Dear colleague,

The midbond peak in the correlation potential of stretched H₂ has a height of 1/2 hartree when the two atomic orbitals are taken not to overlap. I will show you where that assumption enters and then remove it. In the Heitler–London model below, an overlap $S$ lowers the kinetic part of the peak by a fraction $2S$ to first order, and the full loss of that part at a bond length of 5 bohr is 17.6 %.

**The quantity and the model**

I use atomic units (one hartree is 27.21 eV, one bohr is 0.529 Å), a nonrelativistic Hamiltonian, and nuclei A and B clamped a distance $R$ apart. Write the real, normalized spatial wave function of the two-electron singlet as

$$\Psi(\mathbf r,\mathbf r')=\sqrt{n(\mathbf r)/2}\;\Phi(\mathbf r'|\mathbf r),\qquad \int\Phi^2\,d^3r'=1 .$$

Here $n$ is the density, and the conditional amplitude $\Phi$ describes the second electron when the first is at $\mathbf r$. With $\nabla$ acting on $\mathbf r$, the normalization gives $\int\Phi\nabla\Phi\,d^3r'=0$ and $\int\Phi\nabla^2\Phi\,d^3r'=-\int|\nabla\Phi|^2d^3r'$.

For the ground state, of electronic energy $E$, insert this product in the Schrödinger equation, multiply by $\Phi$ and integrate over $\mathbf r'$. You obtain

$$\left[-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm kin}+v_{\rm cond}+v_{N-1}\right]\sqrt n=(E-E_+)\sqrt n ,$$

$$v_{\rm kin}=\tfrac12\int|\nabla\Phi|^2\,d^3r' .$$

In these equations $v_{\rm ext}$ is the nuclear attraction, $v_{\rm cond}=\int\Phi^2/|\mathbf r-\mathbf r'|\,d^3r'$, and $E_+$ is the electronic ground-state energy of the one-electron ion. The term $v_{N-1}$ is the expectation value of that ion's Hamiltonian in $\Phi$, minus $E_+$.

This is the Kohn–Sham equation for the doubly occupied orbital $\sqrt{n/2}$, with the constant in the potential fixed by taking $E-E_+$ as the eigenvalue. For one doubly occupied orbital the exchange potential is minus half the Hartree potential $v_{\rm H}$, so the correlation potential is

$$v_{\rm c}=v_{\rm kin}+v_{\rm cond}+v_{N-1}-\tfrac12v_{\rm H}.$$

By the peak I mean that of the kinetic part $v_{\rm kin}$. I evaluate it for an assumed model, the Heitler–London function

$$\Psi=\frac{a(\mathbf r)b(\mathbf r')+b(\mathbf r)a(\mathbf r')}{\sqrt{2(1+S^2)}},\qquad S=\int ab\,d^3r .$$

The orbitals are normalized, undeformed 1s functions, $a\propto e^{-\kappa_Ar_A}$ and $b\propto e^{-\kappa_Br_B}$, where $r_A$ and $r_B$ are the distances from the nuclei. Each exponent is tied to its atom's ionization energy by $\kappa=\sqrt{2I}$.

**Where zero overlap enters**

Integrating $2\Psi^2$ over $\mathbf r'$ gives the density, and with it the conditional amplitude:

$$n=\frac{D}{1+S^2},\qquad \Phi=\frac{a(\mathbf r)b(\mathbf r')+b(\mathbf r)a(\mathbf r')}{\sqrt{D(\mathbf r)}},\qquad D=a^2+b^2+2Sab .$$

Setting $S=0$ does two things. It removes the cross term from the density, leaving $n=a^2+b^2$. It also makes $b(\mathbf r')$ and $a(\mathbf r')$ perpendicular unit vectors in the function space of the second electron. Along them $\Phi$ then has components $\cos\theta$ and $\sin\theta$, with $\tan\theta=b(\mathbf r)/a(\mathbf r)$. A unit vector turning in a fixed plane has $v_{\rm kin}=\tfrac12|\nabla\theta|^2$, so

$$v_{\rm kin}^{(0)}=\frac{|a\nabla b-b\nabla a|^2}{2(a^2+b^2)^2}.$$

On the bond axis, let $z$ increase toward B and vanish where $a=b$. I take $R$ large enough that this point and the half-height points of the peak lie between the nuclei. There $b/a=e^{Kz}$ with $K=\kappa_A+\kappa_B$, and the gradients point along the axis. Hence $|a\nabla b-b\nabla a|=Kab$ and $a^2+b^2=2ab\cosh Kz$, which give

$$v_{\rm kin}^{(0)}=h_0\,\mathrm{sech}^2Kz,\qquad h_0=\frac{K^2}{8}=\frac{\left(\sqrt{2I_A}+\sqrt{2I_B}\right)^2}{8}.$$

The full width at half height is $w_0=(2/K)\ln(1+\sqrt2)$. Neither $h_0$ nor $w_0$ contains $R$.

**Keeping the overlap**

For $0<S<1$, use the orthonormal pair $b$ and $(a-Sb)/\sqrt{1-S^2}$ for the second electron. The components of $\Phi$ along this pair are

$$\cos\theta=\frac{a+Sb}{\sqrt D},\qquad \sin\theta=\frac{\sqrt{1-S^2}\;b}{\sqrt D}.$$

As $b/a$ runs from zero to infinity, $\Phi$ now turns through the angle $\arccos S$, which is less than a right angle. On differentiating $\tan\theta$, the terms in $Sb\nabla b$ cancel and leave $\nabla\theta=\sqrt{1-S^2}\,(a\nabla b-b\nabla a)/D$. Therefore

$$v_{\rm kin}=\frac{(1-S^2)\,|a\nabla b-b\nabla a|^2}{2(a^2+b^2+2Sab)^2}=v_{\rm kin}^{(0)}\,\frac{1-S^2}{(1+St)^2},\qquad t=\frac{2ab}{a^2+b^2}.$$

This holds on and off the axis, to all orders in $S$. Since $t\le1$, with equality at $a=b$, the fractional loss is greatest on the surface where the two orbitals are equal.

The numerator $1-S^2$ changes the result at second order, so the first correction comes from the cross term of the density. That term holds $2S^2/(1+S^2)$ electrons in all, a second-order amount. At $a=b$, however, its ratio to $a^2+b^2$ is $S$, and this local ratio enters the peak.

**The first correction**

On the axis $t=\mathrm{sech}\,Kz$, and the profile becomes

$$v_{\rm kin}=h_0\,\frac{1-S^2}{(\cosh Kz+S)^2}=h_0\left[\mathrm{sech}^2Kz-2S\,\mathrm{sech}^3Kz+O(S^2)\right].$$

The maximum stays at $z=0$. Its height $h$ and fractional loss $\delta$ are

$$h=h_0\,\frac{1-S}{1+S},\qquad \delta=1-\frac{h}{h_0}=\frac{2S}{1+S}.$$

The first-order estimate $2S$ thus exceeds the full loss by the factor $1+S$. Half height is reached at $\cosh Kz+S=\sqrt2\,(1+S)$, so the width is

$$w=\frac2K\,\mathrm{arcosh}\!\left[\sqrt2+(\sqrt2-1)S\right]=w_0+\frac2K(\sqrt2-1)\,S+O(S^2).$$

Through $S$, both height and width now depend on the bond length. To first order the relative broadening is 0.470 times $S$, against a relative lowering of $2S$.

You can also express the height through occupation numbers. The orthonormal combinations $\phi_\pm=(a\pm b)/\sqrt{2(1\pm S)}$ bring the wave function to the diagonal form

$$\Psi=\frac{(1+S)\,\phi_+(\mathbf r)\phi_+(\mathbf r')-(1-S)\,\phi_-(\mathbf r)\phi_-(\mathbf r')}{\sqrt{2(1+S^2)}}.$$

They are therefore its natural orbitals, with occupations $n_\pm=(1\pm S)^2/(1+S^2)$, and $h=h_0\sqrt{n_-/n_+}$. Within this model, assuming zero overlap amounts to assuming equal occupation of the bonding and antibonding orbitals.

**The size in stretched H₂**

For two hydrogen atoms $\kappa_A=\kappa_B=1$ and $K=2$. Then $h_0=I=1/2$ hartree, or 13.6 eV, and $w_0$ is 0.881 bohr. In the coordinates $\mu=(r_A+r_B)/R$ and $\nu=(r_A-r_B)/R$ the product $ab$ is $e^{-R\mu}/\pi$, and the volume element, integrated around the axis, is $(\pi R^3/4)(\mu^2-\nu^2)\,d\mu\,d\nu$. The overlap is

$$S=\frac{R^3}{4}\int_1^\infty\! d\mu\int_{-1}^{1}\! d\nu\,(\mu^2-\nu^2)\,e^{-R\mu}=e^{-R}\left(1+R+\frac{R^2}{3}\right).$$

The height with its first correction is consequently

$$h=\frac12-e^{-R}\left(1+R+\frac{R^2}{3}\right)+O(S^2).$$

The table sets this estimate beside the full height. The loss and width columns use the full expressions.

| $R$ (bohr) | $R$ (Å) | $S$ | $\tfrac12-S$ (hartree) | $h$ (hartree) | $h_0-h$ (eV) | $\delta$ (%) | $w$ (bohr) |
|---|---|---|---|---|---|---|---|
| 4 | 2.12 | 0.189 | 0.3107 | 0.3409 | 4.33 | 31.8 | 0.956 |
| 5 | 2.65 | 0.0966 | 0.4034 | 0.4119 | 2.40 | 17.6 | 0.920 |
| 6 | 3.18 | 0.0471 | 0.4529 | 0.4550 | 1.22 | 9.00 | 0.901 |
| 8 | 4.23 | 0.0102 | 0.4898 | 0.4899 | 0.274 | 2.01 | 0.886 |
| 10 | 5.29 | 0.00201 | 0.4980 | 0.4980 | 0.0547 | 0.402 | 0.882 |

At 5 bohr the cross term holds 0.0185 electrons, which is 0.924 % of the total charge. The fractional loss of height, 17.6 %, is more than ten times that share. The peak broadens by 4.42 %, and the two occupations are 1.19 and 0.809.

The kinetic part $v_{\rm kin}$ is plotted along the bond axis, with $K=2$ and the full overlap dependence, for $R$ = 4, 5 and 6 bohr, beside the zero-overlap profile $h_0\,\mathrm{sech}^2Kz$. You can see that the loss is greatest at the midpoint, where the height falls from 1/2 hartree to 0.341 hartree at 4 bohr, while the tails change little.

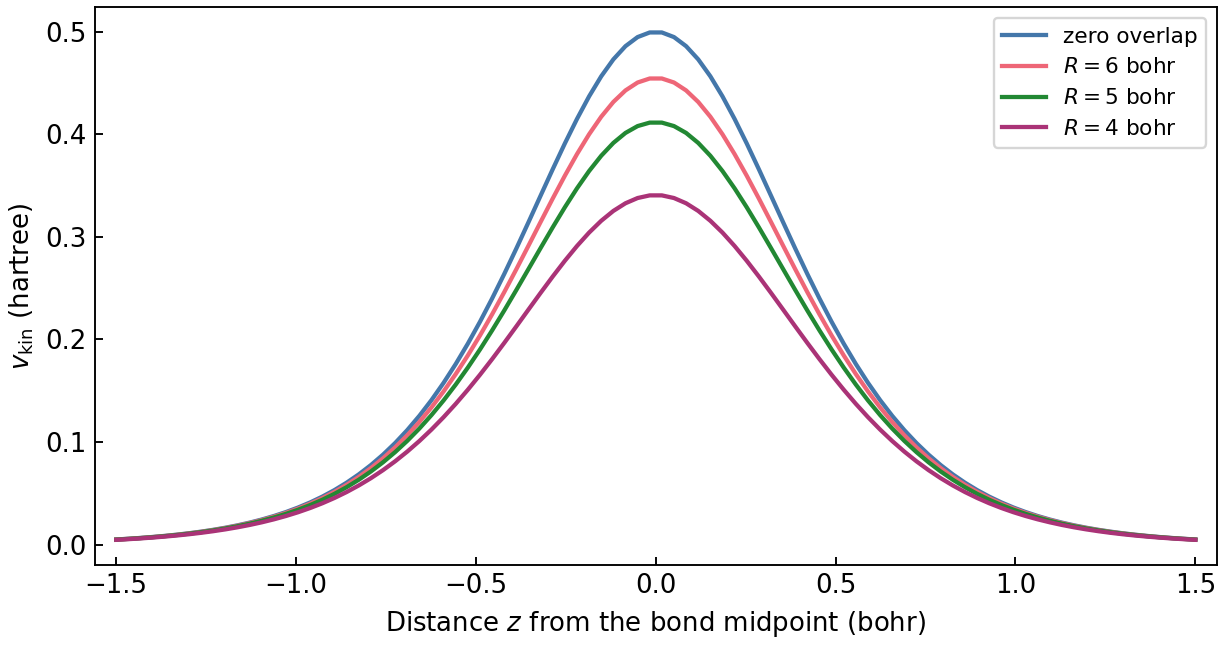

Because $dS/dR=-R(1+R)e^{-R}/3$ is negative, the loss falls steadily as you stretch the bond. It equals a chosen tolerance $\delta$ where $S=\delta/(2-\delta)$. The height is within 10 % of its limit beyond 5.85 bohr (3.09 Å), and within 1 % beyond 8.88 bohr (4.70 Å). These distances, like the table, belong to $v_{\rm kin}$ of the model I assumed: clamped nuclei and a Heitler–London singlet built from undeformed 1s orbitals, without ionic terms.

With best wishes